Dear Marta,

An error in the threshold energy changes the distance you read from an EXAFS transform, and it changes the distance you obtain from a fit with known phases in the opposite direction. In a narrow window, the two changes have the same magnitude to first order in the error. Below are two derivations of the peak position and of this shift, followed by the premises of each. The example is a model metal–oxygen shell in a gate oxide, measured over a short k range.

CONVENTIONS

E is the photon energy and E₀ the true threshold. The photoelectron wavenumber is

k = √[κ(E − E₀)], κ = 2m/ħ² = 0.2625 Å⁻² eV⁻¹,

where m is the free-electron mass. R is the distance from absorber to neighbour, so the path out and back contributes the phase 2kR. For one shell,

kⁿχ(k) = A(k) sin Φ(k), Φ(k) = 2kR + φ(k), φ(k) = φ₀ − 2ak,

with A(k) ≥ 0. The constant φ₀ is in radians and the length a describes the linear part of the scattering phase. With

ρ = R − a > 0

the total phase is Φ(k) = 2ρk + φ₀. The transform is

F(r) = ∫ W sin Φ exp(−2ikr) dk,

where the weight W ≥ 0 contains both the window and the amplitude. "Peak" means the maximum of |F(r)| at positive r.

Suppose that you choose the threshold E₀ + ΔE. A positive ΔE means that the chosen threshold is too high. A datum recorded at energy E then receives the wavenumber

q = √[κ(E − E₀ − ΔE)] = √(k² − κΔE).

The letter k denotes the true wavenumber and q the assigned one. After the threshold error, the transform runs over q, with kernel exp(−2iqr) and a nonnegative weight W(q).

THE RESULT

With the right threshold, the peak lies at r = R − a. With the wrong threshold, the phase assigned at a fixed photon energy changes, to first order in ΔE, by

−κRΔE/k from 2kR, +κaΔE/k from φ(k), −κρΔE/k in total.

In a narrow window around wavenumber k this is equivalent to a distance error of magnitude

|dR| = κρ|ΔE|/(2k²) = 0.131 (R − a)|ΔE|/k²,

with lengths in Å, energies in eV and k in Å⁻¹. The sign depends on what the analysis does with φ₀:

transform peak, φ₀ free: dR = −κρΔE/(2k²)
fit with φ₀ fixed: dR = +κρΔE/(2k²)

The length in these formulas is R − a because the whole phase, including its scattering part, is a function of the wavenumber.

FIRST DERIVATION: THE FOURIER INTEGRAL

Step 1. Separate the two exponentials.

Write sin Φ = [exp(iΦ) − exp(−iΦ)]/(2i). The first exponential gives a peak at positive r and the second gives its mirror image at negative r. Take a Gaussian weight of centre q₀ and width s,

W(q) = exp[−(q − q₀)²/(2s²)],

and extend the integral over the whole line.

Step 2. Find the peak for the right threshold.

Here q = k and Φ = 2ρq + φ₀. Put u = q − q₀. Apart from a factor of constant modulus, the first exponential contributes

∫ exp[−u²/(2s²)] exp[2iu(ρ − r)] du = √(2π) s exp[−2s²(r − ρ)²].

Its maximum is at r = ρ = R − a. The constant φ₀ has dropped out, because it multiplies the integral by a number of modulus 1.

The mirror term has the same form with r + ρ in place of r − ρ. At r = ρ the ratio of its modulus to that of the first term is

exp(−8s²ρ²).

The mirror term is dropped from here on, which requires this ratio to be small.

Step 3. Put the wrong wavenumber on the axis.

The measured oscillation has not changed, but it is now plotted against q. Inverting the map gives k = √(q² + κΔE), so the phase as a function of q is

Φ = 2ρ√(q² + κΔE) + φ₀.

Let k₀ = √(q₀² + κΔE) be the true wavenumber at the window centre. The first two derivatives of the phase there are

Φ₁ = 2ρq₀/k₀, Φ₂ = 2ρκΔE/k₀³.

The second follows from d²k/dq² = 1/k − q²/k³ = κΔE/k³.

Step 4. Do the integral with a curved phase.

Keep the phase through second order in u. The integral becomes

∫ exp[−u²/(2s²) + iΦ₂u²/2 + iu(Φ₁ − 2r)] du.

This is a Gaussian integral with the complex coefficient α = 1/s² − iΦ₂. It equals √(2π/α) exp[−(Φ₁ − 2r)²/(2α)]. Since the real part of 1/α is s²/(1 + Φ₂²s⁴), the modulus is proportional to

exp{−s²(Φ₁ − 2r)²/[2(1 + Φ₂²s⁴)]}.

The curvature Φ₂ broadens the peak but leaves its centre at 2r = Φ₁. Hence

r = ρq₀/√(q₀² + κΔE).

The peak position is half the slope of the phase at the window centre.

Step 5. Expand for a small threshold error.

For κ|ΔE| much smaller than q₀², the square root gives

r = ρ[1 − κΔE/(2q₀²)],

to first order in ΔE. The peak shift is therefore

dr = −κρΔE/(2q₀²).

If you add the known length a to the peak position to obtain a distance, that distance has the same error, dR = dr. A threshold chosen too high makes the bond appear too short in the transform.

The sign can also be read from the phase. On the q axis, the data carry the extra phase +κρΔE/q. Its value is positive for positive ΔE, but its slope is −κρΔE/q². The transform peak follows the slope, and half the slope is the shift just found.

SECOND DERIVATION: LEAST SQUARES

Step 1. Turn the peak into a fitting problem.

This route uses no Gaussian and no expansion about a window centre. Let w(q) ≥ 0 be any weight of finite range on positive q, and let ⟨f⟩ = ∫wf dq/∫w dq be the weighted mean. Represent the oscillation by its positive-frequency part z(q) = exp(iΦ). Fit it with one harmonic C exp(2iqr), where C is a free complex number. The mean squared misfit is

S = ⟨|z − C exp(2iqr)|²⟩ = 1 − 2 Re(C*G) + |C|²,

G(r) = ⟨exp[i(Φ − 2qr)]⟩.

Completing the square gives S = 1 − |G|² + |C − G|². The best C is G, and what remains is 1 − |G(r)|². Apart from a constant factor, G(r) is the positive-frequency part of the transform. The highest point of its modulus therefore marks the harmonic that fits the data with the smallest misfit.

Step 2. Find the peak for the right threshold.

With Φ = 2ρq + φ₀, the choice r = ρ and C = exp(iφ₀) gives S = 0. A squared misfit cannot be lower. For any other r, the phase Φ − 2qr varies across the window, so the average of unit complex numbers has modulus below 1 and the misfit is positive. The peak is at r = ρ = R − a.

Step 3. Compare phases at a fixed photon energy.

A datum at energy E has the true phase 2ρk + φ₀. The analysis with the wrong threshold assigns it 2ρq + φ₀. From k² = κ(E − E₀),

∂k/∂E₀ = −κ/(2k),

so q − k = −κΔE/(2k) to first order. The assigned phase differs from the true phase by 2ρ(q − k) = −κρΔE/k. The data are therefore ahead of the model by

ψ = +g/q, g = κρΔE,

where k has been replaced by q because the difference is of second order in ΔE. The fit must absorb ψ by changing its parameters.

Step 4. Fit with φ₀ free.

Let the harmonic have r = ρ + δ, phase constant φ₀ + β and amplitude 1 + η. For small ψ, β, η and qδ, the misfit to second order is

S = η² + ⟨(ψ − β − 2qδ)²⟩.

The minimum has η = 0. Setting the derivatives with respect to β and δ to zero gives

β = ⟨ψ⟩ − 2δ⟨q⟩, δ = [⟨qψ⟩ − ⟨q⟩⟨ψ⟩]/(2 Var q),

where Var q = ⟨q²⟩ − ⟨q⟩². Inserting ψ = g/q gives

δ = g[1 − ⟨q⟩⟨1/q⟩]/(2 Var q).

The Cauchy–Schwarz inequality gives ⟨q⟩⟨1/q⟩ ≥ 1, so for positive ΔE the shift is negative, whatever the weight. By Step 1, it is also the shift of the transform peak.

For a flat weight between q₁ and q₂,

⟨q⟩ = (q₁ + q₂)/2, ⟨1/q⟩ = ln(q₂/q₁)/(q₂ − q₁), Var q = (q₂ − q₁)²/12.

Let the window shrink around q₀, with half-width b. Then

⟨q⟩⟨1/q⟩ = 1 + b²/(3q₀²) + terms of order b⁴, Var q = b²/3.

The shift tends to δ = −g/(2q₀²) = −κρΔE/(2q₀²), which is the result of the first derivation.

Step 5. Fit with φ₀ fixed.

Now use the known phase function φ(q) = φ₀ − 2aq and let the fit adjust the distance to R + δ. The constant β is no longer available. With the amplitude held at 1, the misfit to second order is ⟨(ψ − 2qδ)²⟩. Its minimum is at

δ = ⟨qψ⟩/(2⟨q²⟩) = g/(2⟨q²⟩).

For a narrow window this is dR = +κρΔE/(2q₀²). The magnitude agrees with Step 4 and the sign is reversed. With φ₀ fixed, the fit matches the value of ψ, which is positive. With φ₀ free, the constant takes up the value and leaves the slope, which is negative.

Step 6. Let both R and E₀ vary.

Keep φ₀ fixed and refine R together with the threshold. The model phase has the derivatives

2q with respect to R, −κρ/q with respect to the threshold.

Assume independent phase errors of equal variance, spread evenly over q₁ to q₂. The normal matrix is then proportional to

first row: 4⟨q²⟩, −2κρ
second row: −2κρ, κ²ρ²⟨1/q²⟩

and the covariance matrix is proportional to its inverse. The inverse has positive off-diagonal elements. The correlation coefficient of the fitted distance and the fitted threshold is

c = 1/√(⟨q²⟩⟨1/q²⟩).

For the flat weight, ⟨q²⟩ = (q₁² + q₁q₂ + q₂²)/3 and ⟨1/q²⟩ = 1/(q₁q₂), so

c = √[3q₁q₂/(q₁² + q₁q₂ + q₂²)].

With t = q₂/q₁, c² equals 3t/(1 + t + t²), which falls as t grows above 1. It tends to 1 as t tends to 1. A short range thus makes the two parameters hard to separate.

Freeing the threshold multiplies the standard error of R by

1/√(1 − c²) = √(q₁² + q₁q₂ + q₂²)/(q₂ − q₁).

THE MODEL SHELL IN NUMBERS

Take the assumed values R = 2.1 Å, a = 0.4 Å and φ₀ = 0.6 rad. They give ρ = 1.70 Å, which is where the transform peaks when the threshold is right. The threshold is chosen too high by ΔE = 3 eV.

Let the short range run from q₁ = 3 Å⁻¹ to q₂ = 8 Å⁻¹, with centre q₀ = 5.50 Å⁻¹. The narrow-window formula, evaluated at the centre, gives

|dR| = 0.0221 Å.

For the Gaussian weight, use the same centre and a width s = 1 Å⁻¹, and let the model record cover the tails of the Gaussian. The mirror ratio exp(−8s²ρ²) is 9.1 × 10⁻¹¹. Numerical maximisation of the full transform, with the square root kept in the phase and the mirror term included, gives a peak shift of −0.0242 Å. Its magnitude agrees with the narrow-window value to within a fifth.

For the flat weight over the short range, the least-squares formulas give these shifts:

φ₀ free (peak of the positive-frequency part): −0.0254 Å
φ₀ fixed (fit with known phases): +0.0207 Å

The magnitudes differ because the two procedures average over the finite window differently. The signs are those derived above.

The phase mismatch ψ = g/q is plotted against q over the short range, for ρ = 1.70 Å and ΔE = 3 eV, together with its least-squares fits for the flat weight. With φ₀ free, the fitted line β + 2qδ falls along with ψ; with φ₀ fixed, the line 2qδ has no constant and must rise to match the positive values of ψ. Half the slope of each line is the distance shift listed above.

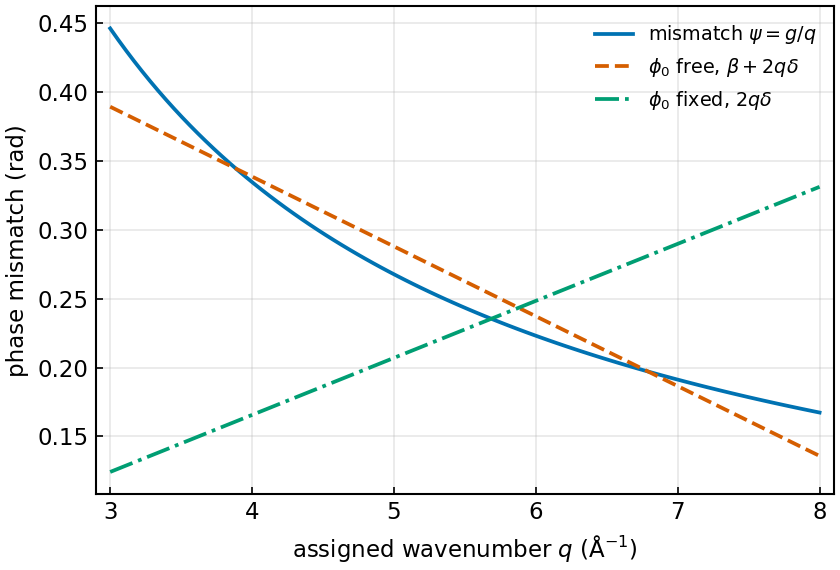

For the joint refinement of R and the threshold, compare the short range with one that starts at the same q₁ and extends to 12 Å⁻¹:

short range: c = 0.862, standard error of R multiplied by 1.97
long range: c = 0.756, standard error of R multiplied by 1.53

These factors compare a fit with the threshold free to a fit with the threshold fixed, over the same range. They contain neither R nor a, because ρ cancels from the correlation coefficient.

USING THE OPPOSITE SIGNS

Analyse the same narrow window twice. First take the distance from the transform peak, R₁ = r + a. Then take the distance R₂ from a fit with φ₀ fixed. To first order in ΔE,

R₁ = R − κρΔE/(2q₀²), R₂ = R + κρΔE/(2q₀²).

The mean of the two is R, so the threshold error cancels to this order. The difference gives the threshold error itself:

ΔE = q₀²(R₂ − R₁)/(κρ),

where ρ may be taken as (R₁ + R₂)/2 − a. A positive difference R₂ − R₁ says that the chosen threshold is too high and should be lowered by ΔE.

As a check on the model shell, take a narrower Gaussian of width 0.3 Å⁻¹ about the same centre and keep the positive-frequency part of the oscillation. Numerical maximisation of the transform gives a shift of −0.0219 Å, and numerical minimisation of the fixed-phase misfit gives +0.0219 Å. Their sum is less than a twentieth of either shift in magnitude.

The threshold test needs φ₀ from a source that does not depend on the threshold being tested. An error dφ in φ₀ leaves the transform peak where it is, but changes R₂ by −dφ/(2q₀) in a narrow window. The comparison would then read it as a threshold error. An error da in a adds da to both R₁ and R₂, so it cancels from R₂ − R₁ and from ρ = (R₁ + R₂)/2 − a. It leaves the inferred ΔE unchanged and shifts the mean distance by da.

WHAT EACH ROUTE ASSUMES

Both routes assume one shell, a total phase linear in the true k, a nonnegative weight and a threshold error small enough for the first-order result. Both treat a as known when a peak position is converted into a distance. Both describe the transform by its positive-frequency part.

The Fourier route further assumes a Gaussian weight, extended over the whole line, and a phase that can be cut off after its second-order term within the window. In return, it gives the peak shape, the broadening caused by the threshold error and an explicit measure of the mirror term. Its peak position ρq₀/√(q₀² + κΔE) follows before any expansion in ΔE.

The least-squares route accepts any weight of finite range on positive q and does not expand the phase about a window centre. It assumes instead that the phase mismatch ψ is small throughout the window, so that the misfit is quadratic in the parameters. The fixed-phase result also needs known values of φ₀ and a. The correlation coefficient needs independent phase errors of equal variance and, in its closed form, a flat weight.

The two routes meet in the narrow window, where both give a peak shift of −κ(R − a)ΔE/(2k²). The least-squares route adds the shift of equal magnitude and opposite sign for a fit whose phase constant is fixed.

Yours,
Henrik